# Emissivity error in narrow-band infrared thermometry

## 1. Premises and conventions

An infrared thermometer receives radiance and returns a temperature. The single-band instrument treated here uses an entered emissivity to do so. The task is to find the temperature error caused by a small error in that emissivity.

**Surface.** The viewed surface is opaque, fills the field of view and has one temperature $T>0$. Its emissivity in the viewing direction is $\varepsilon$, with $0<\varepsilon\le 1$.

**Surroundings.** No reflected radiation reaches the detector. The path neither absorbs nor emits. Section 8 replaces the first of these premises by a finite background.

**Detector.** The signal is linear in the received radiance, and its zero offset has been removed. The spectral response $R(\lambda)\ge 0$ vanishes outside a band $[\lambda_1,\lambda_2]$, across which $\varepsilon$ is constant.

**Emissivity setting.** The instrument uses an entered value $\varepsilon_a>0$ in place of $\varepsilon$. It returns the temperature $T_a$. All other calibration constants are correct.

**Radiation law.** Wavelengths are vacuum wavelengths, and the path has refractive index 1. Planck's law gives the blackbody radiance per unit wavelength:

$$
B(\lambda,T)=\frac{2hc^2}{\lambda^5}\,\frac{1}{e^{c_2/(\lambda T)}-1},\qquad c_2=\frac{hc}{k_B}.
$$

The surface emits the radiance $\varepsilon B(\lambda,T)$.

**Error variables.** The relative emissivity error and the temperature error are

$$
\delta=\frac{\varepsilon_a-\varepsilon}{\varepsilon},\qquad \Delta T=T_a-T .
$$

Both are "entered or returned value minus true value". Thus $\delta>0$ means that the entered emissivity is too high. In differential notation, $\delta$ becomes $d\varepsilon/\varepsilon$ and $\Delta T$ becomes $dT$.

Three abbreviations shorten the algebra:

$$
x=\frac{c_2}{\lambda T},\qquad q=1-e^{-x},\qquad a=\frac{q}{x}=\frac{1-e^{-x}}{x}.
$$

Since $x>0$, we have $0<q<1$ and $a>0$.

## 2. The narrow-band signal

With a constant $K$ for optics and electronics, the signal is

$$
S=K\varepsilon\int_{\lambda_1}^{\lambda_2}R(\lambda)B(\lambda,T)\,d\lambda .
$$

$B$ is continuous in $\lambda$ and $R$ is nonnegative. The mean value theorem for integrals therefore supplies a wavelength $\lambda_*$ in the band with

$$
S=K\varepsilon B(\lambda_*,T)\int_{\lambda_1}^{\lambda_2}R(\lambda)\,d\lambda .
$$

Let the band shrink to $\lambda$ while the integral of $R$ stays fixed. Then $\lambda_*\to\lambda$, and continuity of $B$ gives

$$
S=K_0\,\varepsilon\,B(\lambda,T),\qquad K_0=K\int R\,d\lambda .
$$

This limit defines the narrow-band signal. Section 7 keeps a finite width.

## 3. The equation solved by the instrument

The instrument attributes the same signal to a surface of emissivity $\varepsilon_a$ at temperature $T_a$:

$$
K_0\,\varepsilon_a B(\lambda,T_a)=K_0\,\varepsilon B(\lambda,T).
$$

The constant $K_0$ cancels. So does the prefactor $2hc^2/\lambda^5$, because both sides refer to the same wavelength. With $x_a=c_2/(\lambda T_a)$, what remains is

$$
\frac{\varepsilon_a}{e^{x_a}-1}=\frac{\varepsilon}{e^{x}-1}.
$$

Cross-multiplication and $\varepsilon_a/\varepsilon=1+\delta$ give

$$
e^{x_a}=1+(1+\delta)(e^x-1)=e^x+\delta(e^x-1).
$$

Because $\varepsilon_a>0$, we have $1+\delta>0$, and the right side exceeds 1. There is thus exactly one positive $x_a$, and one positive $T_a$.

Factor out $e^x$ and take the logarithm:

$$
x_a=x+\ln(1+q\delta).
$$

Multiplication by $\lambda/c_2$ gives the finite-error relation

$$
\boxed{\frac{1}{T_a}=\frac{1}{T}+\frac{\lambda}{c_2}\ln(1+q\delta)}
$$

No expansion in $\delta$ has been made. The logarithm is defined for every $\delta>-1$, because then $1+q\delta>1-q=e^{-x}>0$.

## 4. The small-error result

Since $T_a/T=x/x_a$, the finite-error relation also reads

$$
\frac{T_a}{T}=\frac{1}{1+\dfrac{\ln(1+q\delta)}{x}} .
$$

For small $\delta$, $\ln(1+q\delta)=q\delta+O(\delta^2)$. For small $z$, $1/(1+z)=1-z+O(z^2)$. Therefore

$$
\frac{\Delta T}{T}=-\frac{q}{x}\,\delta+O(\delta^2)=-a\delta+O(\delta^2).
$$

Insert $q$ and $x$ and pass to differentials:

$$
\boxed{\frac{dT}{T}=-\frac{\lambda T}{c_2}\left[1-\exp\!\left(-\frac{c_2}{\lambda T}\right)\right]\frac{d\varepsilon}{\varepsilon}}
$$

**Second route.** Logarithmic differentiation gives the same coefficient. At fixed wavelength,

$$
\ln B=\text{constant}-\ln(e^x-1),\qquad T\frac{dx}{dT}=-x .
$$

The chain rule yields

$$
n\equiv\frac{\partial\ln B}{\partial\ln T}
=-\frac{e^x}{e^x-1}\,(-x)=\frac{x}{1-e^{-x}}=\frac1a .
$$

The signal is fixed while the entered emissivity and returned temperature vary. Hence

$$
0=d\ln S=\frac{d\varepsilon}{\varepsilon}+n\frac{dT}{T},
$$

and $dT/T=-(1/n)\,d\varepsilon/\varepsilon$, which is the boxed result.

**Temperature-dependent emissivity.** The true $\varepsilon$ may depend on temperature. The derivation uses its value at the true $T$, while the entered $\varepsilon_a$ is a fixed number. No derivative $d\varepsilon/dT$ enters.

**Radiance per unit frequency.** Conversion from wavelength to frequency multiplies $B$ by $\lambda^2/c$. This factor does not depend on $T$, so $n$ and the result are unchanged.

## 5. Sign, size and limits

**Sign.** The coefficient $a$ is positive. An emissivity entered too high gives a temperature that is too low. The instrument credits the surface with more emission per unit blackbody radiance, and so needs less blackbody radiance to explain the signal.

**Size.** Direct integration gives

$$
a=\int_0^1 e^{-xs}\,ds .
$$

For $x>0$ and $0<s\le1$, the integrand lies between 0 and 1 and decreases as $x$ grows. Two consequences follow:

- $0<a<1$. To first order, the relative temperature error is smaller in magnitude than the relative emissivity error.
- $a$ decreases with $x$. At fixed $T$, a shorter wavelength gives a smaller error for the same $\delta$.

At fixed $\lambda$, a higher $T$ lowers $x$ and raises $a$. The product $Ta$, which multiplies $\delta$ in the absolute error, then rises as well.

**Short-wavelength limit.** For $x\to\infty$, $q\to1$ and $xa\to1$. The leading form is

$$
dT=-\frac{\lambda T^2}{c_2}\frac{d\varepsilon}{\varepsilon}.
$$

This is the result of Wien's law, in which $e^x-1$ is replaced by $e^x$. Its magnitude exceeds that of the Planck result by the factor $1/q$. The relative excess is

$$
\frac1q-1=\frac{1}{e^x-1}.
$$

**Long-wavelength limit.** For $x\to0$, $a\to1$ and $dT/T=-d\varepsilon/\varepsilon$. This is the Rayleigh–Jeans limit, in which $B$ is proportional to $T$.

The short- and long-wavelength limits are plotted together with the full coefficient $a$ against $x$, the only variable on which $a$ depends. The full curve follows the Wien form at large $x$ and levels off towards the Rayleigh–Jeans value at small $x$. The two limiting forms cross at $x=1$, where the full coefficient is 0.632 and lies below both.

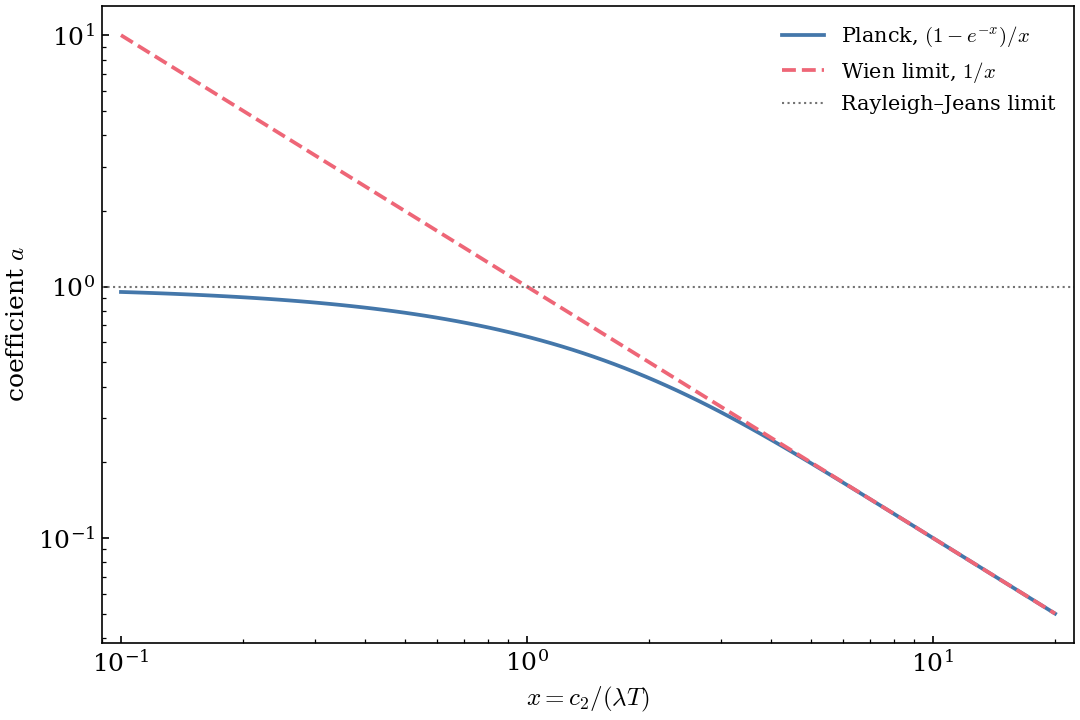

## 6. Finite errors and correction of a reading

**Second order.** Since $q=ax$,

$$
\frac{\ln(1+q\delta)}{x}=a\delta-\frac{a^2x}{2}\delta^2+O(\delta^3).
$$

Call this $z$ and use $1/(1+z)=1-z+z^2+O(z^3)$:

$$
\frac{\Delta T}{T}=-a\delta+a^2\left(1+\frac{x}{2}\right)\delta^2+O(\delta^3).
$$

The quadratic term divided by the linear term has magnitude

$$
a\left(1+\frac{x}{2}\right)|\delta|=q\left(\frac1x+\frac12\right)|\delta| .
$$

The linear formula therefore requires this quantity to be small compared with 1.

**Side of the linear estimate.** Write $D(\delta)=x+\ln(1+q\delta)$, so that $T_a/T=x/D$. By Section 3, $D=x_a>0$. Its second derivative is

$$
D''=-\frac{q^2}{(1+q\delta)^2}<0 .
$$

Consequently,

$$
\frac{d^2}{d\delta^2}\frac{x}{D}=x\left(\frac{2D'^2}{D^3}-\frac{D''}{D^2}\right)>0 .
$$

The returned temperature is a convex function of $\delta$ and lies above its tangent at $\delta=0$:

$$
\frac{T_a}{T}>1-a\delta\qquad(\delta\ne0).
$$

For $\delta>0$ the linear formula overstates the fall of the reading. For $\delta<0$ it understates the rise.

**Correction.** Suppose that the true emissivity becomes known after the reading. The equation of Section 3 keeps its form when $(\varepsilon,T)$ and $(\varepsilon_a,T_a)$ are exchanged. Hence

$$
\frac1T=\frac1{T_a}+\frac{\lambda}{c_2}\ln\left[1+(1-e^{-x_a})\left(\frac{\varepsilon}{\varepsilon_a}-1\right)\right].
$$

The right side contains the reading, the two emissivities and the wavelength. The true temperature follows without iteration.

## 7. A band of finite width

Let

$$
F(T)=\int_{\lambda_1}^{\lambda_2}R(\lambda)B(\lambda,T)\,d\lambda .
$$

The instrument now solves $\varepsilon_aF(T_a)=\varepsilon F(T)$. To first order,

$$
\delta+\bar n\,\frac{\Delta T}{T}=0,\qquad \bar n=\frac{d\ln F}{d\ln T}.
$$

The band is finite and $\partial B/\partial T$ is continuous, so differentiation may pass under the integral. With $T\,\partial B/\partial T=nB$,

$$
\bar n=\frac{\int R\,B\,n\,d\lambda}{\int R\,B\,d\lambda}.
$$

Thus $\bar n$ is an average of $n(\lambda)$ with nonnegative weights $RB$. By Section 5, $n=1/a$ increases with $x$, and so decreases with wavelength at fixed $T$. Therefore

$$
n(\lambda_2)\le\bar n\le n(\lambda_1),
$$

and the error magnitude is bracketed by

$$
\frac{T|\delta|}{n(\lambda_1)}\le|\Delta T|\le\frac{T|\delta|}{n(\lambda_2)}
$$

to first order in $\delta$. As the band shrinks to $\lambda$, both bounds approach $Ta|\delta|$. This recovers the narrow-band result.

## 8. The premise of no reflected background

Replace the dark surroundings by a black isothermal enclosure at $T_b$. Its radiation falls isotropically on the surface. For an opaque, reciprocal surface, Kirchhoff's law gives the reflected radiance $(1-\varepsilon)B(\lambda,T_b)$. The received radiance becomes

$$
L=\varepsilon B(\lambda,T)+(1-\varepsilon)B(\lambda,T_b).
$$

Define

$$
\beta=\frac{B(\lambda,T_b)}{B(\lambda,T)},\qquad
\eta=\frac{1-\varepsilon}{\varepsilon}\,\beta .
$$

Then $L=\varepsilon B(\lambda,T)(1+\eta)$.

**Background ignored.** The instrument solves $\varepsilon_aB(\lambda,T_a)=L$, which gives

$$
\frac{B(\lambda,T_a)}{B(\lambda,T)}=\frac{1+\eta}{1+\delta},\qquad
\frac{T_a}{T}=\frac{x}{\ln\left[1+(e^x-1)\dfrac{1+\delta}{1+\eta}\right]}.
$$

To first order in both small quantities,

$$
\frac{\Delta T}{T}=a(\eta-\delta).
$$

The emissivity error dominates when $\eta\ll|\delta|$. This is the quantitative meaning of a negligible background. The condition compares reflected signal with emissivity error, so $\eta\ll1$ alone does not suffice.

**Background subtracted.** Let the instrument know $T_b$ and subtract $(1-\varepsilon_a)B(\lambda,T_b)$. Then

$$
\varepsilon_aB(\lambda,T_a)=L-(1-\varepsilon_a)B(\lambda,T_b).
$$

Division by $\varepsilon_aB(\lambda,T)$ gives

$$
\frac{B(\lambda,T_a)}{B(\lambda,T)}=\frac{1+\delta\beta}{1+\delta}=1-(1-\beta)\delta+O(\delta^2).
$$

A relative change of $B$ produces $a$ times that relative change of $T$. Hence

$$
\frac{\Delta T}{T}=-a(1-\beta)\delta+O(\delta^2).
$$

For $\beta\to0$ this is the earlier result. For $T_b=T$ the coefficient vanishes, because the radiance is then $B(\lambda,T)$ for every $\varepsilon$.

## 9. Illustration: a black-painted silicon die

**Model.** A silicon die at 360 K is viewed at 4000 nm. The photon energy is 0.310 eV, below the silicon band gap of 1.12 eV at 300 K (compiled value, Wing 2021). Opacity is therefore not ascribed to absorption across the gap. It is assumed for the paint, whose outer surface is taken to have the die temperature.

The paint has an assumed true emissivity of 0.95, and the assumed entered value is 0.97. The relative error is $\delta=$ 0.0211. The results below belong to this model.

**First-order error.** The inputs give

- $c_2=$ 14388 µm K,
- $x=$ 9.992,
- $a=$ 0.1001.

The boxed formula of Section 4 gives $\Delta T=$ −0.759 K. The instrument reads low because the entered emissivity is too high.

**Finite error.** The relation of Section 3 gives $T_a=$ 359.25 K, so $\Delta T=$ −0.749 K. The linear formula overstates the fall, as convexity requires. Wien's law would enlarge the first-order magnitude by the relative amount 4.6 × 10⁻⁵.

**Finite band.** Take an assumed uniform response from 3900 nm to 4100 nm. The bounds of Section 7 place the first-order magnitude between 0.740 K and 0.777 K. Integration over the band gives 0.759 K.

**Background.** Let the die face a black enclosure at an assumed 200 K, which the instrument ignores. Then $\eta=$ 1.8 × 10⁻⁵, and the reflected radiation raises the reading by 6.4 × 10⁻⁴ K. This is less than one hundredth of the emissivity error, so the dark-surroundings premise is satisfied at that level.

For this model, entering 0.97 instead of 0.95 lowers the indicated die temperature by 0.75 K.